\section*{Final gas composition of fully decomposed N$_2$O: a two-molecule model}

When nitrous oxide decomposes completely and every oxygen atom released attacks another N$_2$O molecule, the product is a mixture of N$_2$, NO and O$_2$ whose composition is fixed by one branching fraction. This page derives that composition by counting reactions and then reproduces it with the smallest model that contains it, two molecules in a cell with four states. Adding a fifth state shows how slow the decomposition has to be for the result to apply. The setting is a low-pressure reactor that prepares the gas for the oxynitridation of silicon dioxide.

\subsection*{Reactions and premises}

The mechanism consists of a dissociation and two kinds of attack:
\begin{align}
\mathrm{N_2O+M} &\to \mathrm{N_2+O+M}, && \text{coefficient } k_d, \label{eq:diss}\\
\mathrm{O+N_2O} &\to \mathrm{2\,NO}, && \text{coefficient } b\,k_a, \label{eq:no}\\
\mathrm{O+N_2O} &\to \mathrm{N_2+O_2}, && \text{coefficient } (1-b)\,k_a. \label{eq:o2}
\end{align}
Each coefficient, multiplied by the number densities of the two reactants, gives the number of reaction events per unit volume and time. Thus $k_a$ is the total coefficient of attack, and $b$, with $0\le b\le 1$, is the fraction of attacks that give NO. We use five premises.

\begin{enumerate}
\item The gas is closed in, well mixed and at constant volume and temperature. It starts as $N_0$ molecules of N$_2$O, at number density $n_0$, in an inert bath gas M.
\item Reactions \eqref{eq:diss}--\eqref{eq:o2} are irreversible and form the whole mechanism. The model has no recombination of O atoms, no further reaction of NO or O$_2$, and no uptake by walls or wafer.
\item The bath gas is the sole collision partner in \eqref{eq:diss}, and $k_d$, $k_a$ and $b$ depend on temperature alone. Each N$_2$O molecule therefore dissociates at the constant rate $k=k_d[\mathrm M]$, where $[\mathrm M]$ is the number density of the bath gas.
\item The decomposition is complete: no N$_2$O is left at the end.
\item Every O atom attacks an N$_2$O molecule: no O atom is left at the end.
\end{enumerate}

Mole fractions $x_i$ refer to the reacting species and their products, with M left out of the total. Where particle numbers are random, $x_i$ is the mean number of species $i$ divided by the mean total number.

\subsection*{The general statement}

Suppose that $D$ dissociations and $A$ attacks have taken place, and that $bA$ of the attacks have given NO. Reading off the three reactions,
\begin{equation}
\begin{aligned}
N_{\mathrm{N_2O}}&=N_0-D-A, & N_{\mathrm O}&=D-A,\\
N_{\mathrm{N_2}}&=D+(1-b)A, & N_{\mathrm{NO}}&=2bA,\\
N_{\mathrm{O_2}}&=(1-b)A, & N_{\mathrm{tot}}&=N_0+D.
\end{aligned}
\label{eq:count}
\end{equation}
The total does not contain $A$, because an attack turns two particles into two. These relations are linear, so they also hold for the mean values of a random process.

Premise 4 requires $D+A=N_0$, and premise 5 requires $D=A$. Hence $D=A=N_0/2$ and $N_{\mathrm{tot}}=3N_0/2$. The net reaction is
\begin{equation}
2\,\mathrm{N_2O}\to(2-b)\,\mathrm{N_2}+2b\,\mathrm{NO}+(1-b)\,\mathrm{O_2},
\end{equation}
and the final mole fractions are
\begin{equation}
x_{\mathrm{N_2}}=\frac{2-b}{3},\qquad
x_{\mathrm{NO}}=\frac{2b}{3},\qquad
x_{\mathrm{O_2}}=\frac{1-b}{3}.
\label{eq:result}
\end{equation}
Neither $k$ nor $k_a$ appears. The final number of NO molecules is $bN_0$, so NO carries a fraction $b$ of all the oxygen and a fraction $b/2$ of all the nitrogen. Equation \eqref{eq:count} also gives
\begin{equation}
b=\frac{x_{\mathrm{NO}}}{x_{\mathrm{NO}}+2x_{\mathrm{O_2}}}
\end{equation}
at any stage with $A>0$, without use of premises 4 and 5.

\subsection*{The smallest model: two molecules, four states}

Since $N_0=2D$ under premises 4 and 5, the smallest system that can satisfy them has $N_0=2$. We put the two molecules in a cell of volume $V=2/n_0$, so that their density is that of the reactor. For $0<b<1$ the cell needs four states: the start, the state after one dissociation, and one state for each outcome of the attack.

\begin{center}
\begin{tabular}{clcl}
\hline
State & Contents & Particles & Exits (rate)\\
\hline
0 & $2\,\mathrm{N_2O}$ & 2 & to 1 ($2k$)\\
1 & $\mathrm{N_2O+N_2+O}$ & 3 & to 2 ($b\gamma$), to 3 ($(1-b)\gamma$)\\
2 & $\mathrm{N_2+2\,NO}$ & 3 & none\\
3 & $\mathrm{2\,N_2+O_2}$ & 3 & none\\
\hline
\end{tabular}
\end{center}

State 0 empties at the rate $2k$ because either molecule can dissociate. In state 1 the O atom and the remaining N$_2$O molecule each have density $1/V$, so the rate of attack in the cell is
\begin{equation}
\gamma=k_a\,\frac{1}{V^2}\,V=\frac{k_a n_0}{2}.
\end{equation}
Premise 5 is imposed by giving the remaining molecule in state 1 no dissociation step. The probabilities $P_j(t)$ of the four states then obey the master equation
\begin{equation}
\frac{d}{dt}
\begin{pmatrix}P_0\\P_1\\P_2\\P_3\end{pmatrix}
=
\begin{pmatrix}
-2k&0&0&0\\
2k&-\gamma&0&0\\
0&b\gamma&0&0\\
0&(1-b)\gamma&0&0
\end{pmatrix}
\begin{pmatrix}P_0\\P_1\\P_2\\P_3\end{pmatrix},
\label{eq:master}
\end{equation}
with $P_0(0)=1$ and the other three probabilities zero at $t=0$. Each column of the matrix sums to zero, so the total probability stays 1.

The first row gives $P_0$, and the second is then solved with the integrating factor $e^{\gamma t}$:
\begin{equation}
P_0=e^{-2kt},\qquad
P_1=\frac{2k}{\gamma-2k}\left(e^{-2kt}-e^{-\gamma t}\right).
\label{eq:p01}
\end{equation}
At $\gamma=2k$ the second expression is replaced by its limit, $2kt\,e^{-2kt}$. The last two rows have the same source $\gamma P_1$, divided in the ratio $b:(1-b)$. With $F=1-P_0-P_1$, the probability that the cell has finished reacting,
\begin{equation}
P_2=bF,\qquad P_3=(1-b)F,\qquad
F=1-\frac{\gamma e^{-2kt}-2k\,e^{-\gamma t}}{\gamma-2k}.
\label{eq:p23}
\end{equation}
The mean time to finish is
\begin{equation}
\bar t=\int_0^\infty(1-F)\,dt=\frac{1}{2k}+\frac{1}{\gamma}.
\label{eq:tmean}
\end{equation}

Weighting the contents of each state with its probability gives the mean particle numbers. Their total is $2P_0+3(1-P_0)=3-P_0$, so the mole fractions at time $t$ are
\begin{equation}
\begin{gathered}
x_{\mathrm{N_2O}}=\frac{2P_0+P_1}{3-P_0},\qquad
x_{\mathrm O}=\frac{P_1}{3-P_0},\qquad
x_{\mathrm{N_2}}=\frac{P_1+(2-b)F}{3-P_0},\\
x_{\mathrm{NO}}=\frac{2bF}{3-P_0},\qquad
x_{\mathrm{O_2}}=\frac{(1-b)F}{3-P_0}.
\end{gathered}
\label{eq:xt}
\end{equation}
As $t\to\infty$, $P_0$ and $P_1$ vanish and $F\to1$, so \eqref{eq:xt} becomes \eqref{eq:result}. The four-state model thus gives the general result exactly, for any positive $k$ and $\gamma$. The denominator 3 is the number of molecules in either final state, and the numerators are the contents of states 2 and 3 averaged with weights $b$ and $1-b$.

A single cell ends with an NO share of either $2/3$ or 0, and \eqref{eq:result} is the mean of the two outcomes. For any even $N_0$, premises 4 and 5 fix the number of attacks at $N_0/2$, and each attack chooses its channel independently. The number $j$ of attacks that give NO is then binomial, with variance $N_0b(1-b)/2$. The NO share of one run is $4j/(3N_0)$, and its variance is
\begin{equation}
\operatorname{Var}\!\left(\frac{4j}{3N_0}\right)=\frac{8b(1-b)}{9N_0}.
\end{equation}
Enlarging the system therefore narrows the scatter and leaves the mean unchanged.

\subsection*{A fifth state: oxygen atoms left over}

We now keep premises 1--4 and drop premise 5. Let $r$ be the final number of O atoms per initial N$_2$O molecule. The conditions $D+A=N_0$ and $D-A=rN_0$ give $D=N_0(1+r)/2$ and $A=N_0(1-r)/2$, and \eqref{eq:count} yields
\begin{equation}
\begin{aligned}
x_{\mathrm{N_2}}&=\frac{2-b(1-r)}{3+r}, & x_{\mathrm{NO}}&=\frac{2b(1-r)}{3+r},\\
x_{\mathrm{O_2}}&=\frac{(1-b)(1-r)}{3+r}, & x_{\mathrm O}&=\frac{2r}{3+r}.
\end{aligned}
\label{eq:withr}
\end{equation}
Both the NO and the O$_2$ fraction equal their values in \eqref{eq:result} multiplied by $1-\delta$, where the relative shortfall is
\begin{equation}
\delta=\frac{4r}{3+r}.
\label{eq:delta}
\end{equation}
The kinetics enters the final composition through the single number $r$.

In the cell, dropping premise 5 lets the remaining molecule of state 1 dissociate, at rate $k$. This leads to a fifth state, state 4, which contains $2\,\mathrm{N_2}+2\,\mathrm O$ and has no exit. State 1 now empties at the rate $\gamma+k$, and its three exits share the probability in proportion to their rates. States 2, 3 and 4 are therefore reached with probabilities $b\gamma/(\gamma+k)$, $(1-b)\gamma/(\gamma+k)$ and $k/(\gamma+k)$. State 4 holds one O atom per initial molecule, so
\begin{equation}
r_{\mathrm{cell}}=\frac{k}{\gamma+k}=\frac{2\varepsilon}{1+2\varepsilon},
\qquad
\varepsilon=\frac{k}{k_an_0}=\frac{k_d[\mathrm M]}{k_an_0}.
\label{eq:rcell}
\end{equation}
Substitution in \eqref{eq:withr} gives the final composition of the five-state model:
\begin{equation}
\left(x_{\mathrm{N_2}},\,x_{\mathrm{NO}},\,x_{\mathrm{O_2}},\,x_{\mathrm O}\right)
=\frac{\left(2-b+4\varepsilon,\;2b,\;1-b,\;4\varepsilon\right)}{3+8\varepsilon}.
\label{eq:five}
\end{equation}
This tends to \eqref{eq:result} as $\varepsilon\to0$. A slow decomposition therefore means $\varepsilon\ll1$: dissociation is slow compared with attack. Lowering the pressure at fixed temperature and fixed ratio $[\mathrm M]/n_0$ reduces $k$ and $\gamma$ by the same factor, so it lengthens the reaction and leaves the final composition unchanged.

\subsection*{Comparison with the bulk gas}

For a macroscopic amount of gas we describe the same mechanism by mass-action rate equations. With $a=[\mathrm{N_2O}]/n_0$ and $y=[\mathrm O]/n_0$ they read
\begin{equation}
\frac{da}{dt}=-ka\left(1+\frac{y}{\varepsilon}\right),\qquad
\frac{dy}{dt}=ka\left(1-\frac{y}{\varepsilon}\right),
\end{equation}
with $a=1$ and $y=0$ at $t=0$. The number of dissociations per initial molecule, $u=D/N_0$, obeys $du/dt=ka$. Taking $u$ as the independent variable removes the common factor $ka$ and makes the equations linear. Their solution is
\begin{equation}
y=\varepsilon\left(1-e^{-u/\varepsilon}\right),\qquad
a=1-2u+y,\qquad
t=\frac1k\int_0^u\frac{du'}{a(u')}.
\label{eq:bulk}
\end{equation}
Because $da/du=-2+e^{-u/\varepsilon}\le-1$, the function $a(u)$ has one positive zero, and this zero is simple. The time integral diverges there, so the zero is the state approached as $t\to\infty$. At that point $y=r$ and $u=(1+r)/2$, which gives
\begin{equation}
r=\varepsilon\left(1-e^{-(1+r)/(2\varepsilon)}\right).
\label{eq:implicit}
\end{equation}
The substitution $r=\varepsilon(1+2w)$ turns this into $we^w=-\tfrac12e^{-(1+\varepsilon)/(2\varepsilon)}$. A positive $r$ requires $w>-1/2$, which selects the principal branch $W_0$ of the Lambert function, the inverse of $we^w$ for $w\ge-1$:
\begin{equation}
r_{\mathrm{bulk}}=\varepsilon\left[1+2W_0\!\left(-\tfrac12e^{-(1+\varepsilon)/(2\varepsilon)}\right)\right].
\label{eq:rbulk}
\end{equation}

Equation \eqref{eq:implicit} shows that $r_{\mathrm{bulk}}<\varepsilon$, and \eqref{eq:delta} then gives the bound
\begin{equation}
\delta_{\mathrm{bulk}}<\frac{4\varepsilon}{3}.
\label{eq:bound}
\end{equation}
As $\varepsilon\to0$, $r_{\mathrm{bulk}}/\varepsilon\to1$ while $r_{\mathrm{cell}}/\varepsilon\to2$. The five-state cell and the bulk gas thus share the limit \eqref{eq:result}, and the leading correction of the cell is twice that of the bulk gas.

In this limit the time dependence agrees too. In the bulk gas $y\to0$, so $a=1-2u$ and $da/dt=-2ka$, giving $a=e^{-2kt}$. In the four-state cell the surviving fraction of N$_2$O is $P_0+P_1/2$, which tends to the same exponential as $\gamma/k\to\infty$. The decay rate is $2k$ because each dissociation removes two molecules, one directly and one by attack.

\subsection*{Numbers for a model reactor}

Take a temperature of $1200$~K and initial partial pressures of $50$~Pa for N$_2$O and $1000$~Pa for the bath gas, both treated as ideal gases. The kinetic parameters are assumed: $k_d=1.0 \times 10^{-19}$~cm$^3$/s, $k_a=2.0 \times 10^{-15}$~cm$^3$/s and $b=0.6$. All numbers below are results of this model.

The densities are $n_0=3.02 \times 10^{15}$~cm$^{-3}$ and $[\mathrm M]=6.04 \times 10^{16}$~cm$^{-3}$. They give $k=0.00604$~s$^{-1}$, $\gamma=3.02$~s$^{-1}$ and $\varepsilon=0.0010$. By \eqref{eq:tmean}, the four-state cell finishes after a mean time of $83.2$~s. Its composition follows from \eqref{eq:xt}, and the last row of the table is the general result \eqref{eq:result}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$t$ (s) & $x_{\mathrm{N_2O}}$ & $x_{\mathrm O}$ & $x_{\mathrm{N_2}}$ & $x_{\mathrm{NO}}$ & $x_{\mathrm{O_2}}$\\
\hline
$1$ & $0.98398$ & $0.00187$ & $0.00760$ & $0.00491$ & $0.00164$\\
$50$ & $0.44673$ & $0.00090$ & $0.25825$ & $0.22059$ & $0.07353$\\
$150$ & $0.11554$ & $0.00023$ & $0.41276$ & $0.35360$ & $0.11787$\\
$400$ & $0.00536$ & $0.00001$ & $0.46417$ & $0.39785$ & $0.13262$\\
$\infty$ & $0$ & $0$ & $0.46667$ & $0.40000$ & $0.13333$\\
\hline
\end{tabular}
\end{center}

The surviving fraction of N$_2$O falls to $0.01$ after $381.65$~s in the four-state cell and after $381.57$~s in the bulk gas of \eqref{eq:bulk}. The limiting law $e^{-2kt}$ gives $381.49$~s.

The next table drops premise 5 and compares the five-state cell with the bulk gas at the same $b$, using \eqref{eq:rcell}, \eqref{eq:rbulk} and \eqref{eq:withr}. The fourth row is the model reactor.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\varepsilon$ & $r_{\mathrm{cell}}$ & $r_{\mathrm{bulk}}$ & $x_{\mathrm{NO}}$, cell & $x_{\mathrm{NO}}$, bulk\\
\hline
$1$ & $0.66667$ & $0.53608$ & $0.10909$ & $0.15744$\\
$0.1$ & $0.16667$ & $0.09959$ & $0.31579$ & $0.34859$\\
$0.01$ & $0.01961$ & $0.01000$ & $0.38961$ & $0.39468$\\
$0.001$ & $0.00200$ & $0.00100$ & $0.39894$ & $0.39947$\\
$\to0$ & $0$ & $0$ & $0.40000$ & $0.40000$\\
\hline
\end{tabular}
\end{center}

In the model reactor the NO and O$_2$ fractions fall short of \eqref{eq:result} by $0.266$\,\% in the five-state cell and by $0.133$\,\% in the bulk gas. By \eqref{eq:bound}, the bulk shortfall stays below a chosen tolerance $\eta$ whenever $\varepsilon\le3\eta/4$, that is, whenever
\begin{equation}
\frac{[\mathrm M]}{n_0}\le\frac{3\eta\,k_a}{4k_d}.
\end{equation}
For $\eta=0.01$ and the assumed coefficients, this allows up to $150$ bath-gas particles per initial N$_2$O molecule. The model reactor has $20$ and meets the condition.

The bound \eqref{eq:bound} behind this condition is plotted against $\varepsilon$ together with the shortfall \eqref{eq:delta} of the five-state cell and of the bulk gas, neither of which depends on $b$; the model reactor and the tolerance of 1\,\% are marked. For small $\varepsilon$ the bulk shortfall practically coincides with its bound, and the cell runs parallel to it at twice the value. As $\varepsilon$ approaches and passes 1, both shortfalls bend over toward $\delta=1$, where the molecules dissociate before they can be attacked and no NO or O$_2$ forms.

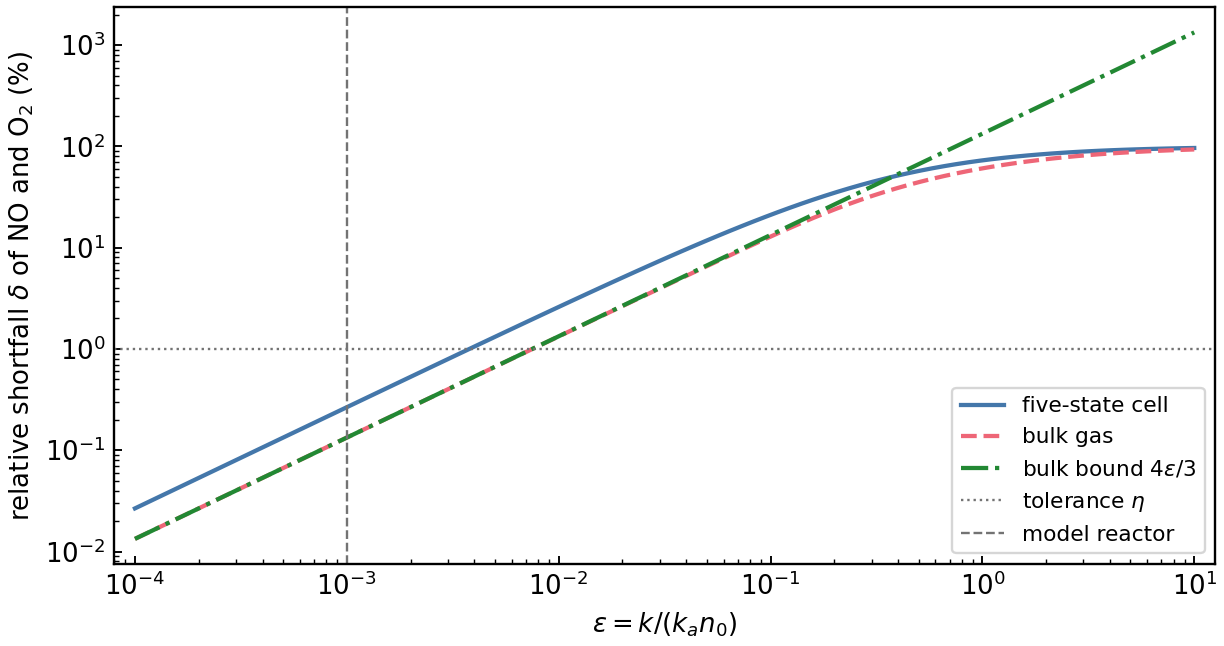

